\section*{Ortho and para rotor sums from imaginary-time paths}

A homonuclear diatomic molecule in thermal equilibrium is described by paths in imaginary time that either close on themselves or end with the two nuclei exchanged. This guide derives the rotational partition function from these two kinds of path, then the heat capacity with and without conversion between the nuclear-spin species. At each \emph{Predict} prompt, write down your answer before reading on.

\subsection*{Premises and conventions}

\begin{itemize}
\item The molecule is a rigid rotor with moment of inertia $\mathcal I$, axis direction $\mathbf n$ and Hamiltonian $H=\mathbf L^2/(2\mathcal I)$, which does not act on nuclear spin. Molecules do not interact.
\item The two nuclei are identical, each with $g=2I+1$ spin states. The electronic and vibrational state is fixed and unchanged by nuclear exchange.
\item Physical states are multiplied by $\eta$ under nuclear exchange: $\eta=+1$ for bosons (integer $I$), $\eta=-1$ for fermions (half-integer $I$).
\item \emph{Ortho} names the species with the larger nuclear-spin weight, \emph{para} the other.
\end{itemize}

With $\beta=1/(k_BT)$, define
\begin{equation}
\theta=\frac{\hbar^2}{2\mathcal I k_B},\qquad a=\frac{\theta}{T}.
\end{equation}
Since $\mathbf L^2$ has eigenvalues $\hbar^2J(J+1)$, the level energies are $k_B\theta J(J+1)$, each with $2J+1$ orientational states.

\subsection*{Step 1: the density matrix as a path integral}

Split $e^{-\beta H}$ into $P$ equal factors and insert $\int d\Omega\,|\mathbf n\rangle\langle\mathbf n|=1$ between them. With $\mathbf n_0=\mathbf n$ and $\mathbf n_P=\mathbf n'$,
\begin{equation}
\rho_\beta(\mathbf n,\mathbf n')=\int\prod_{j=1}^{P-1}d\Omega_j\;\prod_{j=0}^{P-1}\rho_{\beta/P}(\mathbf n_j,\mathbf n_{j+1}).
\end{equation}
To evaluate one slice, expand in spherical harmonics and use their addition theorem:
\begin{equation}
\rho_{\beta/P}(\mathbf n,\mathbf n')=\sum_{J=0}^{\infty}\frac{2J+1}{4\pi}\,P_J(\mathbf n\cdot\mathbf n')\,e^{-aJ(J+1)/P}.
\end{equation}

\emph{Predict: what happens to the Legendre polynomials when an intermediate direction is integrated out?}

Orthonormality of the spherical harmonics gives
\begin{equation}
\int d\Omega_1\,P_J(\mathbf n\cdot\mathbf n_1)P_{J'}(\mathbf n_1\cdot\mathbf n')=\frac{4\pi}{2J+1}\,\delta_{JJ'}P_J(\mathbf n\cdot\mathbf n').
\end{equation}
The $P$ slices supply $P$ factors $(2J+1)/(4\pi)$, and the $P-1$ integrals remove all but one. The exponentials multiply to $e^{-aJ(J+1)}$. Hence, for every $P$,
\begin{equation}
\rho_\beta(\mathbf n,\mathbf n')=\sum_{J=0}^{\infty}\frac{2J+1}{4\pi}\,P_J(\mathbf n\cdot\mathbf n')\,e^{-aJ(J+1)}.
\end{equation}

\subsection*{Step 2: closed and exchanged paths}

Nuclear exchange reverses the axis and swaps the spins:
\begin{equation}
X\,|\mathbf n;m_1m_2\rangle=|-\mathbf n;m_2m_1\rangle,\qquad X^2=1.
\end{equation}
The projector onto physical states is therefore $(1+\eta X)/2$, and
\begin{equation}
Z=\mathrm{Tr}\left[\tfrac12(1+\eta X)e^{-\beta H}\right].
\end{equation}

\emph{Predict: what spin factor multiplies each kind of path?}

The identity has spin trace $g^2$. The swap has diagonal element $\langle m_1m_2|m_2m_1\rangle=\delta_{m_1m_2}$, so its trace is $g$. Thus
\begin{equation}
Z=\frac12\left[g^2\int d\Omega\,\rho_\beta(\mathbf n,\mathbf n)+\eta g\int d\Omega\,\rho_\beta(\mathbf n,-\mathbf n)\right].
\end{equation}
The first integral contains closed paths, the second paths that end at the antipode. Inserting $P_J(1)=1$ and $P_J(-1)=(-1)^J$ gives
\begin{equation}
Z=\sum_{J=0}^{\infty}\frac{g^2+\eta g(-1)^J}{2}\,(2J+1)e^{-aJ(J+1)}.
\end{equation}
Collect the even and odd terms in
\begin{equation}
S_e=\sum_{J\,\mathrm{even}}(2J+1)e^{-aJ(J+1)},\qquad
S_o=\sum_{J\,\mathrm{odd}}(2J+1)e^{-aJ(J+1)}.
\end{equation}
Then
\begin{equation}
Z=w_eS_e+w_oS_o,\qquad w_e=\frac{g^2+\eta g}{2},\quad w_o=\frac{g^2-\eta g}{2}.
\end{equation}

For H$_2$, with $I=1/2$, $g=2$ and $\eta=-1$, the weights are $w_e=1$ and $w_o=3$; odd $J$ is ortho. For D$_2$, with $I=1$, $g=3$ and $\eta=+1$,
\begin{equation}
Z_{\mathrm{D_2}}=6S_e+3S_o,
\end{equation}
and even $J$ is ortho.

\subsection*{Step 3: the equilibrium composition}

The probabilities of even and odd $J$ are
\begin{equation}
x_e=\frac{w_eS_e}{Z},\qquad x_o=\frac{w_oS_o}{Z}.
\end{equation}

At low temperature, $a\to\infty$, the lowest level in each sum dominates: $S_e\to1$ and $S_o/(3e^{-2a})\to1$. The ortho/para ratios therefore behave as
\begin{equation}
\left(\frac{x_o}{x_e}\right)_{\mathrm{H_2}}\sim9e^{-2\theta/T},\qquad
\left(\frac{x_e}{x_o}\right)_{\mathrm{D_2}}\sim\frac23e^{2\theta/T}.
\end{equation}

\emph{Predict: does $S_e/S_o$ tend to 1 at high temperature?}

Write $J(J+1)=(J+\frac12)^2-\frac14$, $y_J=\sqrt a\,(J+\frac12)$ and $f(y)=2ye^{-y^2}$. Within one parity, successive $y_J$ are separated by $h=2\sqrt a$, so
\begin{equation}
aS_{e,o}=\frac{e^{a/4}}{2}\,h\sum_{J\,\mathrm{even,\,odd}}f(y_J)
\;\longrightarrow\;\frac12\int_0^\infty2ye^{-y^2}dy=\frac12\qquad(a\to0).
\end{equation}
The Riemann sum converges because $f$ rises to one maximum and then falls to zero: its error is bounded by a constant times $h$. Both parities have the same limit, hence $S_e/S_o\to1$. The ortho/para ratio tends to $3$ for H$_2$ and to $2$ for D$_2$.

\subsection*{Step 4: heat capacity of each species}

Let $s$ stand for $e$ or $o$. The mean energy in sector $s$ is $k_B\theta u_s$, with
\begin{equation}
u_s=-\frac{d\ln S_s}{da}.
\end{equation}
Since $da/dT=-a^2/\theta$, the heat capacity per molecule in units of $k_B$ is
\begin{equation}
c_s=\theta\frac{du_s}{dT}=-a^2\frac{du_s}{da}=a^2\frac{d^2\ln S_s}{da^2}.
\end{equation}

Define a \emph{normal} gas as one whose composition is frozen at the high-temperature limit. Energies of noninteracting molecules add, and constant fractions pass through the temperature derivative. Thus
\begin{equation}
c_n^{\mathrm{H_2}}=\frac14c_e+\frac34c_o
=\frac14c_{\mathrm{para}}+\frac34c_{\mathrm{ortho}},
\end{equation}
\begin{equation}
c_n^{\mathrm{D_2}}=\frac23c_e+\frac13c_o
=\frac23c_{\mathrm{ortho}}+\frac13c_{\mathrm{para}}.
\end{equation}

\subsection*{Step 5: let the composition follow the temperature}

\emph{Predict: if conversion keeps the gas in equilibrium, is it enough to replace the frozen fractions by $x_e$ and $x_o$?}

The mean energy is now $u=x_eu_e+x_ou_o$, and the fractions must be differentiated too. From $\ln x_e=\ln w_e+\ln S_e-\ln Z$ and $u=-d\ln Z/da$,
\begin{equation}
\frac{dx_e}{da}=x_e(u-u_e)=x_ex_o(u_o-u_e),\qquad
\frac{dx_o}{da}=-\frac{dx_e}{da}.
\end{equation}
Therefore
\begin{align}
c_{\mathrm{eq}}&=-a^2\frac{du}{da}\nonumber\\
&=x_ec_e+x_oc_o-a^2\left(u_e\frac{dx_e}{da}+u_o\frac{dx_o}{da}\right)\nonumber\\
&=x_ec_e+x_oc_o+a^2x_ex_o(u_o-u_e)^2.
\end{align}
The last term is the heat absorbed by conversion. It is nonnegative because it contains a square. Replacing the fractions alone would omit it.

\subsection*{Step 6: prove that the two D$_2$ curves differ}

\emph{Predict: which excitation controls each curve at low temperature?}

With conversion, the first step is from $J=0$ to $J=1$. Without conversion, the even species must reach $J=2$ and the odd species must go from $J=1$ to $J=3$. Because $J(J+1)$ is even, the sums are power series in $q=e^{-2a}$. After the lowest power is factored out, their logarithms can be expanded and differentiated term by term near $q=0$:
\begin{align}
\ln(Z_{\mathrm{D_2}}/6)&=\frac32e^{-2a}+O(e^{-4a}),\\
\ln S_e&=5e^{-6a}+O(e^{-12a}),\\
\ln S_o&=\ln3-2a+\frac73e^{-10a}+O(e^{-20a}).
\end{align}
Two derivatives and the factor $a^2$ give the leading forms
\begin{equation}
c_{\mathrm{eq}}\sim6a^2e^{-2a},\quad
c_e\sim180a^2e^{-6a},\quad
c_o\sim\frac{700}{3}a^2e^{-10a}.
\end{equation}
The even species dominates the frozen mixture, so $c_n\sim120a^2e^{-6a}$ and
\begin{equation}
\frac{c_{\mathrm{eq}}}{c_n}\sim\frac{1}{20}e^{4\theta/T}\longrightarrow\infty\qquad(T\to0).
\end{equation}
The normal and equilibrium curves are therefore different functions of temperature.

\subsection*{Numerical illustration: a D$_2$ rotor model}

Take an assumed rotational temperature $\theta=$ 43 K, the even:odd spin weights $6:3$, and $T=$ 30 K. The results belong to this rigid-rotor model. Here $a=$ 1.43, and the sums are carried through $J=13$.

\emph{Predict: which is larger, the equilibrium or the normal heat capacity?}

First evaluate the sums and the composition:

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\
\hline
$S_e$ & 1.001\\
$S_o$ & 0.171\\
$x_e$ (ortho) & 0.921\\
$x_o$ (para) & 0.0786\\
$u_o-u_e$ & 1.99
\end{tabular}
\end{center}

The species term $x_ec_e+x_oc_o$ is 0.0626, and the conversion term is 0.592. Their sum is $c_{\mathrm{eq}}=$ 0.654, whereas the frozen mixture has $c_n=$ 0.0454. Multiplication by the gas constant gives the molar rotational heat capacities
\begin{center}
\begin{tabular}{ll}
Equilibrium D$_2$ model & 5.44 J\,mol$^{-1}$\,K$^{-1}$\\
Normal D$_2$ model & 0.377 J\,mol$^{-1}$\,K$^{-1}$
\end{tabular}
\end{center}
The equilibrium value is larger, and conversion supplies more than half of it.

Rotational heat capacity per molecule, in units of $k_B$, is plotted against temperature for the D$_2$ model with $\theta=$ 43 K held fixed. On warming from low temperature, the equilibrium curve rises well before the normal one, carried at first by the conversion term. That term then passes through a maximum and fades, and the two heat capacities come together.

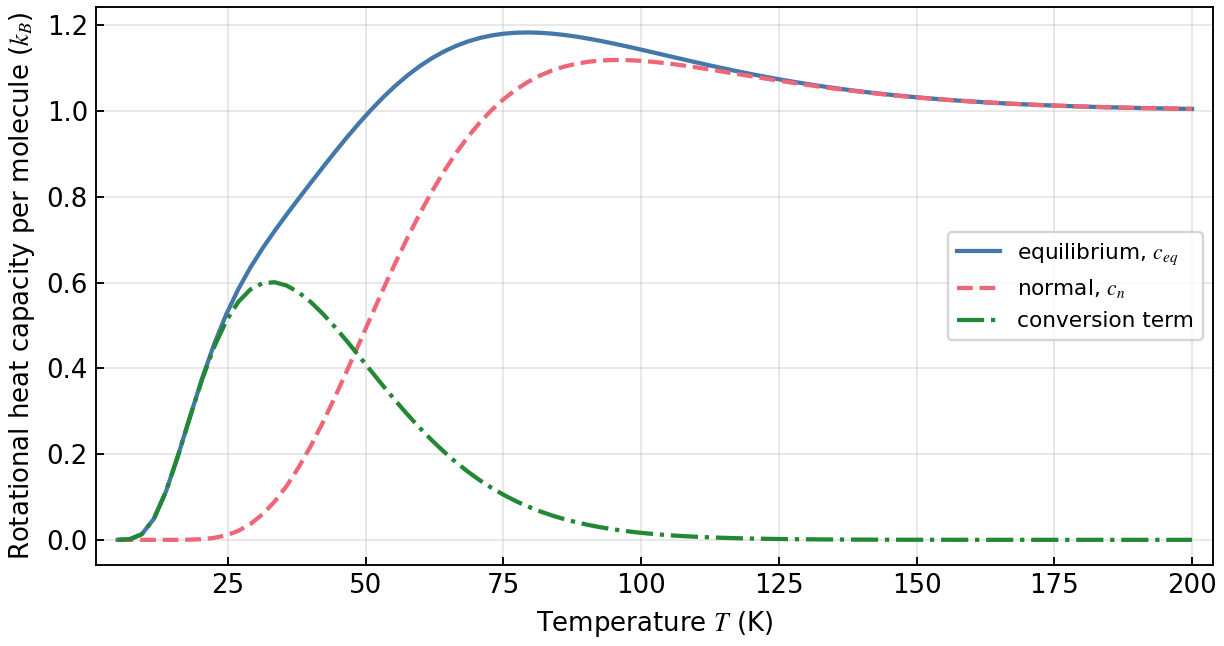

